\section*{Two boron isotopes, one energy: which one travels farther?}

\textbf{Lecturer.} Here is the problem.

\begin{quote}
B-10 and B-11 ions enter amorphous silicon at the same energy, $E_0=200$ keV. The masses are $M_{10}=10.013$ amu, $M_{11}=11.009$ amu and, for every silicon atom, $M_2=28.086$ amu. The target is a model with an assumed atomic density $N=50$ nm$^{-3}$. An ion and a silicon atom repel each other with the potential energy $V(r)=A/r^2$, with an assumed strength $A=0.3$ eV\,nm$^2$. The electrons exert a drag $\kappa v$ on an ion of speed $v$, fixed by an assumed drag of 300 eV/nm at an assumed reference speed of 2 nm/fs. $A$ and $\kappa$ are the same for both isotopes.

(a) Find the path lengths with electronic drag alone.\\
(b) Find them with nuclear stopping alone, and find how the isotope ratio changes for other power-law potentials.\\
(c) With both mechanisms acting, decide which isotope travels farther at $E_0$, and find the energy at which the order reverses.\\
(d) Find the B-10 energy that gives the path length of B-11 at $E_0$.
\end{quote}

Range here means the path length $R$, measured along the trajectory until the energy reaches zero. The motion is nonrelativistic, the silicon atoms are free, at rest and randomly placed, and each ion loses energy at the mean rate. With $F(E)$ the mean energy loss per unit path,
\begin{equation}
\frac{dE}{dx}=-F(E),\qquad R(E_0)=\int_0^{E_0}\frac{dE}{F(E)} .
\label{eq:range}
\end{equation}

\subsection*{(a) Electronic drag alone}

\textbf{Student.} At equal energy the heavier ion has the larger momentum, $\sqrt{2M_1E_0}$. Doesn't that settle the whole problem in favour of B-11?

\textbf{Lecturer.} It settles part (a). There the force is $\kappa v=\kappa\sqrt{2E/M_1}$, so
\begin{equation}
R_e=\int_0^{E_0}\frac{dE}{\kappa\sqrt{2E/M_1}}
=\frac{\sqrt{2M_1E_0}}{\kappa}=\frac{2E_0}{\kappa v_0},
\qquad v_0=\sqrt{\frac{2E_0}{M_1}} .
\label{eq:electronic}
\end{equation}
The path length is the initial momentum divided by $\kappa$, hence $R_e\propto M_1^{1/2}$.

\textbf{Student.} And the numbers?

\textbf{Lecturer.} The drag coefficient is
\begin{equation}
\kappa=\frac{300\ \text{eV/nm}}{2\ \text{nm/fs}}
=150\ \text{eV\,fs/nm}^2 .
\end{equation}
The initial speeds are 1.96 nm/fs for B-10 and 1.87 nm/fs for B-11. Equation \eqref{eq:electronic} gives
\begin{equation}
R_{e,10}=1358\ \text{nm},\qquad
R_{e,11}=1424\ \text{nm},
\end{equation}
with the ratio
\begin{equation}
\frac{R_{e,11}}{R_{e,10}}=\sqrt{\frac{M_{11}}{M_{10}}}=1.049 .
\end{equation}
B-11 travels farther in this limit.

\subsection*{(b) Nuclear stopping alone}

\textbf{Student.} Why should momentum stop deciding the matter when the obstacles are atoms?

\textbf{Lecturer.} Because the force then has another dependence on the ion mass. Let's derive it for $V(r)=A/r^s$ with $s>1$, and set $s=2$ afterwards. An ion passes a silicon atom at impact parameter $p$. For a weak deflection, take its path as straight and its speed as constant. The atom receives the transverse momentum
\begin{equation}
\Delta P=-\frac{1}{v}\frac{d}{dp}\int_{-\infty}^{\infty}\frac{A\,dx}{(p^2+x^2)^{s/2}}
=\frac{G}{v\,p^{s}},\qquad
G=(s-1)A\,\frac{\sqrt{\pi}\,\Gamma\!\left(\frac{s-1}{2}\right)}{\Gamma\!\left(\frac{s}{2}\right)} .
\label{eq:impulse}
\end{equation}
Its recoil energy is $T=(\Delta P)^2/(2M_2)$. With $v^2=2E/M_1$ this becomes
\begin{equation}
T=\frac{G^2M_1}{4M_2E}\,p^{-2s} .
\label{eq:recoil}
\end{equation}

\textbf{Student.} So at the same energy and impact parameter, the heavier isotope hands over more energy?

\textbf{Lecturer.} Yes. It is slower, so the force acts for longer. Now put $m=1/s$, with $0<m<1$, and solve \eqref{eq:recoil} for $p^2$. The cross section for a recoil between $T$ and $T+dT$ is $d\sigma=\pi\,|d(p^2)|$:
\begin{equation}
d\sigma=C_m E^{-m}T^{-1-m}\,dT,\qquad
C_m=\pi m\left(\frac{G^2M_1}{4M_2}\right)^{m} .
\label{eq:cross}
\end{equation}

\textbf{Student.} You assumed weak deflections. What about a head-on collision?

\textbf{Lecturer.} Momentum and energy conservation give the struck atom the speed $2M_1v/(M_1+M_2)$ in a head-on collision. The largest recoil energy is therefore
\begin{equation}
T_{\max}=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2} .
\end{equation}
I extend \eqref{eq:cross} up to this limit. That extension is a premise of the power-law model. The mean loss per unit path is then
\begin{equation}
F_n=N\int_0^{\gamma E}T\,d\sigma
=\frac{N C_m\gamma^{1-m}}{1-m}\,E^{1-2m} .
\label{eq:nuclear}
\end{equation}
Insert this into \eqref{eq:range}:
\begin{equation}
R_n=\frac{1-m}{2m}\,\frac{E_0^{2m}}{N C_m\gamma^{1-m}}
\ \propto\ \frac{(M_1+M_2)^{2-2m}}{M_1}
\label{eq:nrange}
\end{equation}
at fixed $E_0$, $M_2$, $N$ and $A$. The factor $M_1^m$ from $C_m$ and the factor $M_1^{1-m}$ from $\gamma^{1-m}$ combine to the single power $M_1$ in the denominator.

\textbf{Student.} But the numerator also grows with $M_1$. How do you know which part wins?

\textbf{Lecturer.} Take the logarithmic slope:
\begin{equation}
\frac{d\ln R_n}{d\ln M_1}=\frac{(2-2m)M_1}{M_1+M_2}-1
=\frac{(1-2m)M_1-M_2}{M_1+M_2} .
\label{eq:slope}
\end{equation}
For $m\ge 1/2$ the first term of the last numerator is zero or negative, so the slope is negative for every pair of masses. The heavier isotope travels less far.

\textbf{Student.} And for $m<1/2$ the order flips back?

\textbf{Lecturer.} That depends on the masses. For $m<1/2$ the slope is negative when $M_1<M_2/(1-2m)$. Both boron masses lie below $M_2$, and $1/(1-2m)$ exceeds 1, so the condition holds over the whole interval between the two isotopes. For boron in silicon the heavier isotope loses for every $m$ between 0 and 1.

\textbf{Student.} Give me a case where it wins.

\textbf{Lecturer.} Put $m=1/4$ and $M_1=3M_2$. Equation \eqref{eq:slope} gives a slope of $+1/8$, so a small increase of the ion mass lengthens the path. The requirement $m\ge1/2$ makes the sign independent of the mass ratio.

Now the stated potential, $s=2$ and $m=1/2$. Equation \eqref{eq:impulse} gives $G=\pi A$, and \eqref{eq:nuclear} becomes
\begin{equation}
F_n=\pi^2NA\,\frac{M_1}{M_1+M_2},\qquad R_n=\frac{E_0}{F_n} .
\label{eq:half}
\end{equation}
The force doesn't depend on energy. The prefactor is $\pi^2NA=148$ eV/nm, so
\begin{equation}
F_{n,10}=38.9\ \text{eV/nm},\qquad
F_{n,11}=41.7\ \text{eV/nm},
\end{equation}
\begin{equation}
R_{n,10}=5140\ \text{nm},\qquad
R_{n,11}=4797\ \text{nm} .
\end{equation}
The isotope ratio for this and two other exponents follows from \eqref{eq:nrange}:

\begin{center}
\begin{tabular}{ccc}
\hline
$m$ & potential & $R_{n,11}/R_{n,10}$\\
\hline
$1/3$ & $r^{-3}$ & 0.9414\\
$1/2$ & $r^{-2}$ & 0.9333\\
$2/3$ & $r^{-3/2}$ & 0.9253\\
\hline
\end{tabular}
\end{center}

All three ratios are below 1.

\subsection*{(c) Both mechanisms together}

\textbf{Student.} You have two answers with opposite signs. Can't I just average them?

\textbf{Lecturer.} No. The losses add inside the integral of \eqref{eq:range}, and their proportion changes as the ion slows. Take $F=F_n+\kappa v$ with the constant $F_n$ of \eqref{eq:half}, and define the ratio of the two forces at the initial energy,
\begin{equation}
u=\frac{\kappa v_0}{F_n} .
\end{equation}
Substitute $E=E_0w^2$, so that $v=v_0w$ and $dE=2E_0w\,dw$:
\begin{equation}
R=\frac{2E_0}{F_n}\int_0^1\frac{w\,dw}{1+uw}
=\frac{2E_0}{F_n}\,\frac{u-\ln(1+u)}{u^2} .
\label{eq:both}
\end{equation}

\textbf{Student.} Does that return the two limits?

\textbf{Lecturer.} For $u\to0$ we have $u-\ln(1+u)\to u^2/2$, and $R\to E_0/F_n$, which is the nuclear result. For $u\to\infty$ the logarithm drops out relative to $u$, and $R\to2E_0/(F_nu)=2E_0/(\kappa v_0)$, which is the electronic result. At the stated energy:

\begin{center}
\begin{tabular}{lcc}
\hline
 & B-10 & B-11\\
\hline
initial electronic drag $\kappa v_0$ (eV/nm) & 294 & 281\\
nuclear force $F_n$ (eV/nm) & 38.9 & 41.7\\
force ratio $u$ & 7.57 & 6.74\\
path length $R$ (nm) & 972.8 & 991.7\\
\hline
\end{tabular}
\end{center}

B-11 travels farther by 18.9 nm, and the ratio is $R_{11}/R_{10}=1.019$. The electronic sign prevails at $E_0$ in this model.

\textbf{Student.} Then the reversal must sit where the two isotopes feel the same total force. That's a one-line calculation.

\textbf{Lecturer.} Do the line, then check what it tells you. The difference of the forces at a common energy $E$ is
\begin{equation}
F_{11}-F_{10}=(F_{n,11}-F_{n,10})
-\kappa\sqrt{2E}\left(\frac{1}{\sqrt{M_{10}}}-\frac{1}{\sqrt{M_{11}}}\right) .
\label{eq:difference}
\end{equation}
The first bracket is positive, since $M_1/(M_1+M_2)$ rises with $M_1$. The second term grows with energy, so there is one energy $E_s$ of equal force. In terms of the speeds $v_{10}$ and $v_{11}$ at $E_0$,
\begin{equation}
E_s=E_0\left[\frac{F_{n,11}-F_{n,10}}{\kappa\,(v_{10}-v_{11})}\right]^2
=8.31\ \text{keV} .
\end{equation}

\textbf{Student.} So at $E_s$ the path lengths agree?

\textbf{Lecturer.} Their derivatives agree. Let $D(E)=R_{11}(E)-R_{10}(E)$ be the difference for ions that start at energy $E$. From \eqref{eq:range},
\begin{equation}
\frac{dD}{dE}=\frac{1}{F_{11}}-\frac{1}{F_{10}}
=-\frac{F_{11}-F_{10}}{F_{11}F_{10}} .
\end{equation}
$D$ starts at zero, falls until $E_s$ and rises from there on. At $E_s$ it has its lowest value, where B-11 is farthest behind.

\textbf{Student.} Must it climb back to zero? It could level off below.

\textbf{Lecturer.} Rewrite \eqref{eq:both} for a starting energy $E$:
\begin{equation}
R=\frac{\sqrt{2M_1E}}{\kappa}-\frac{M_1F_n}{\kappa^2}
\ln\!\left(1+\frac{\kappa}{F_n}\sqrt{\frac{2E}{M_1}}\right) .
\label{eq:split}
\end{equation}
The first term contributes $(\sqrt{M_{11}}-\sqrt{M_{10}})\sqrt{2E}/\kappa$ to $D$, and this grows as $\sqrt E$. The other terms grow as a logarithm. Thus $D$ tends to $+\infty$. Since it rises throughout $E>E_s$, it crosses zero once, at an energy $E^*>E_s$. Solving $R_{11}(E^*)=R_{10}(E^*)$ numerically gives
\begin{equation}
E^*=31.1\ \text{keV} .
\end{equation}
Below $E^*$ the lighter isotope travels farther; above it the heavier one does.

The curve dips below zero, reaches its lowest point at $E_s$ and climbs back through zero only at $E^*$, so equal forces and equal path lengths belong to different energies. Plotted is the path difference $D=R_{11}-R_{10}$ against the common starting energy $E$, with both mechanisms acting and with $N=50$ nm$^{-3}$, $A=0.3$ eV\,nm$^2$ and $\kappa=150$ eV\,fs/nm$^2$ held fixed.

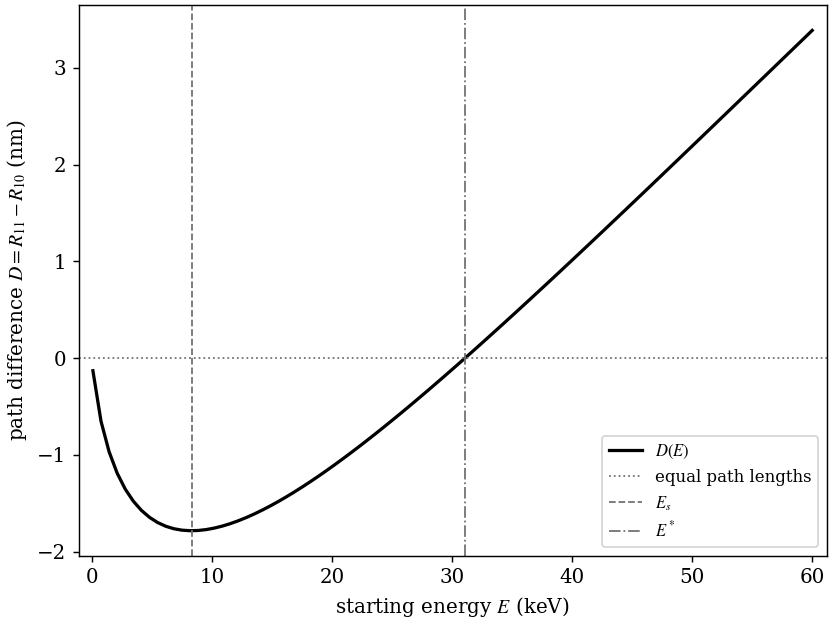

\textbf{Student.} You chose $A$. With a stronger potential, couldn't you have obtained the opposite answer at $E_0$?

\textbf{Lecturer.} Yes, and the scaling tells you how much stronger. Multiply $A$ by a factor $\lambda$ and the energy by $\lambda^2$. Both $F_n$ and $v$ then grow by $\lambda$, so $u$ stays the same for each isotope. The ratio $F_{n,11}/F_{n,10}$ doesn't contain $A$. By \eqref{eq:both}, $R_{11}/R_{10}$ is unchanged, hence
\begin{equation}
E^*\propto A^2
\end{equation}
at fixed $N$ and $\kappa$. Doubling $A$ moves the reversal to 124 keV, still below $E_0$. Tripling it moves the reversal to 280 keV, above $E_0$, and B-10 then travels farther. The verdict at $E_0$ belongs to the assumed parameters. The existence of one reversal energy follows for any positive $N$, $A$ and $\kappa$ in this model.

\subsection*{(d) Matching the path lengths}

\textbf{Student.} If I want B-10 to cover the same path as B-11, do I scale its energy by the mass ratio?

\textbf{Lecturer.} Test that on the electronic limit. There $R_e\propto\sqrt{M_1E}$, so equal paths need equal products $M_1E$, and B-10 would need
\begin{equation}
E_0\,\frac{M_{11}}{M_{10}}=219.9\ \text{keV} .
\end{equation}
With nuclear stopping included, the condition is
\begin{equation}
R_{10}(E')=R_{11}(E_0)=991.7\ \text{nm} .
\end{equation}
Equation \eqref{eq:split}, evaluated with the B-10 mass and force, gives
\begin{equation}
E'=206.3\ \text{keV} .
\end{equation}

\textbf{Student.} So the nuclear part makes the correction smaller?

\textbf{Lecturer.} For these parameters, yes. The required increase is 6.35 keV instead of 19.9 keV, because the nuclear part favours B-10 and offsets some of its electronic disadvantage.

\subsection*{Answers}

\begin{itemize}
\item[(a)] Electronic drag alone: 1358 nm for B-10 and 1424 nm for B-11. The heavier isotope travels farther.
\item[(b)] Nuclear stopping alone, $m=1/2$: 5140 nm for B-10 and 4797 nm for B-11. The heavier isotope travels less far, and for these masses the order is the same for every $0<m<1$.
\item[(c)] Both together: 972.8 nm for B-10 and 991.7 nm for B-11, with the reversal at 31.1 keV.
\item[(d)] B-10 at 206.3 keV has the path length of B-11 at 200 keV.
\end{itemize}